# Epikernel principle: Jahn–Teller constants of a defect

## Statement

Let a finite point group $G$ act orthogonally on distortions $Q$, leaving a continuous adiabatic energy $V(Q)$ invariant. The kernel is the subgroup fixing every $Q$. An epikernel $H$ is a larger subgroup that is the stabiliser of some $Q\ne0$; the distortions it fixes form the subspace $\mathrm{Fix}(H)$.

1. Suppose $\dim\mathrm{Fix}(H)=1$ and, along one of its rays, $V$ first falls and finally grows without bound. The ray's lowest point is then stationary in the full space, provided $V$ is differentiable there.
2. This point belongs to a set of $|G|/|H|$ equivalent ones.
3. In the following model the minima have a maximal epikernel.

## Model and data

A model defect in a two-dimensional semiconductor has $G=D_{3h}$, an orbital doublet $E'$ and an $e'$ mode $Q=\rho(\cos\varphi,\sin\varphi)$. The group acts through rotations by $2\pi/3$ and the reflection $\varphi\to-\varphi$. The kernel is $C_s$; the lines $\sin3\varphi=0$ have the maximal epikernel $C_{2v}$. Assume static nuclei and the potential matrix

$$W=\tfrac12K\rho^2\,\mathbf 1+F\rho(\sigma_z\cos\varphi-\sigma_x\sin\varphi)+g\rho^2(\sigma_z\cos2\varphi+\sigma_x\sin2\varphi),$$

with Pauli matrices $\sigma_x,\sigma_z$, $F>0$ and $0<2g<K$.

The following results of relaxations constrained to $C_{2v}$ are made for the exercise. Depths are measured downward from $V(0)$; errors are independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| Depth $E_+$, ray $\varphi=0$ | 243 meV | 3 meV |
| Depth $E_-$, ray $\varphi=\pi$ | 207 meV | 3 meV |
| Amplitude $\rho_+$, ray $\varphi=0$ | 0.284 Å | 0.004 Å |

Find $F$, $K$, $g$ and the number of minima.

## Result

The model has three $C_{2v}$ minima and three $C_{2v}$ saddles, with

$$F=\frac{2E_+}{\rho_+},\qquad K=\frac{E_+(E_++E_-)}{\rho_+^2E_-},\qquad g=\frac{E_+(E_+-E_-)}{2\rho_+^2E_-}.$$

The data give $F$ = (1.71 ± 0.03) eV/Å, $K$ = (6.55 ± 0.23) eV/Å² and $g$ = (0.262 ± 0.037) eV/Å².

## Proof

**Stationarity.** Differentiating $V(RQ)=V(Q)$ for $R\in G$ gives $\nabla V(RQ)=R\nabla V(Q)$. At a point fixed by $H$, the gradient therefore lies in $\mathrm{Fix}(H)$. At the ray's lowest point its component along that line vanishes, so $\nabla V=0$.

**Counting.** Two operations give the same image of this point precisely when they share a left coset of $H$. There are $|G|/|H|$ cosets, here $12/4=3$.

**Stability.** The lower eigenvalue of $W$ is

$$V=\tfrac12K\rho^2-\rho\sqrt{F^2+g^2\rho^2+2Fg\rho\cos3\varphi}.$$

At fixed $\rho>0$ it falls strictly as $\cos3\varphi$ rises, so minima require $\cos3\varphi=1$, proving statement 3. On the rays $\cos3\varphi=\pm1$, with $\rho<F/g$ for the lower sign, $V=\tfrac12(K\mp2g)\rho^2-F\rho$. Hence

$$\rho_\pm=\frac{F}{K\mp2g},\qquad E_\pm=\frac{F^2}{2(K\mp2g)},$$

and $\rho_-<F/g$ holds. The radial curvature $K\mp2g$ is positive, the mixed derivative vanishes, and

$$\partial_\varphi^2V=\pm\frac{9Fg\rho^2}{F\pm g\rho}.$$

The upper sign thus gives minima, the lower saddles.

The energy $V$, minimised over $\rho$ in each direction, is plotted against $\varphi$ for $F$ = 1.71 eV/Å, $K$ = 6.55 eV/Å² and $g$ = 0.262 eV/Å². Three minima of depth 243 meV alternate with three saddles of depth 207 meV, all on the $C_{2v}$ lines $\sin3\varphi=0$. With the same $F$ and $K$ but $g=0$, the valley would be flat at a depth of 224 meV and no direction would be preferred.

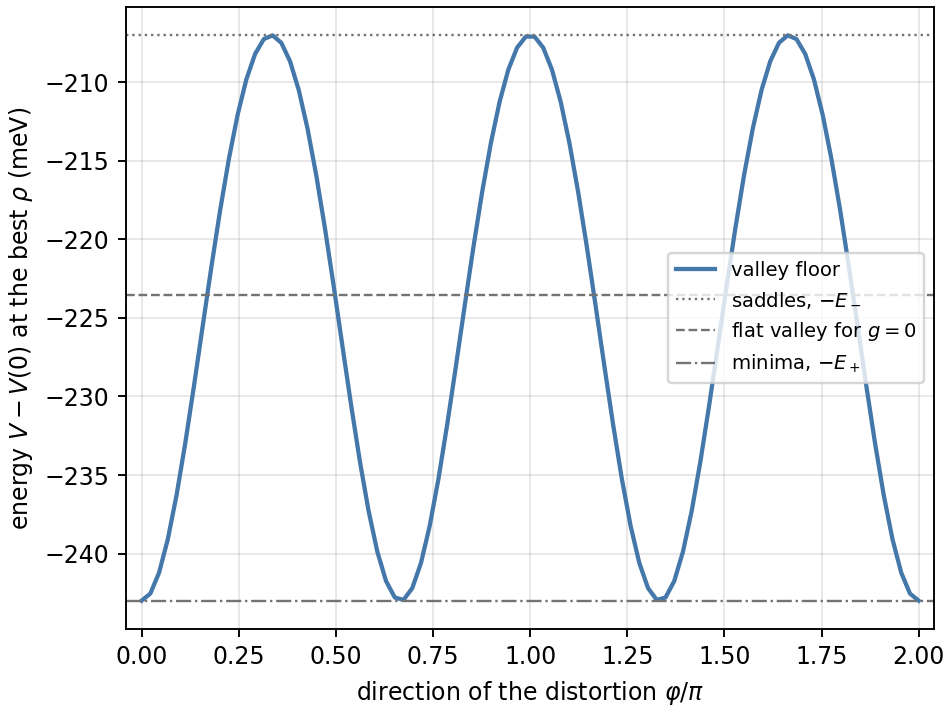

**Inversion.** Division gives $E_+/\rho_+=F/2$. The sum and difference of $K\mp2g=F^2/(2E_\pm)$ then yield $K$ and $g$.

**Errors.** To first order, $\delta\ln F=\delta\ln E_+-\delta\ln\rho_+$ and, for $X=K$ or $g$,

$$\delta\ln X=(1+a_X)\,\delta\ln E_+-a_X\,\delta\ln E_--2\,\delta\ln\rho_+,$$

where $a_K=E_+/(E_++E_-)$ = 0.540 and $a_g=E_+/(E_+-E_-)$ = 6.75. Independent terms add in quadrature, giving relative errors of 1.9% for $F$, 3.5% for $K$ and 14% for $g$. The constant that selects the minima is thus the least well determined, because it is proportional to the saddle height $E_+-E_-$ = (36 ± 4) meV.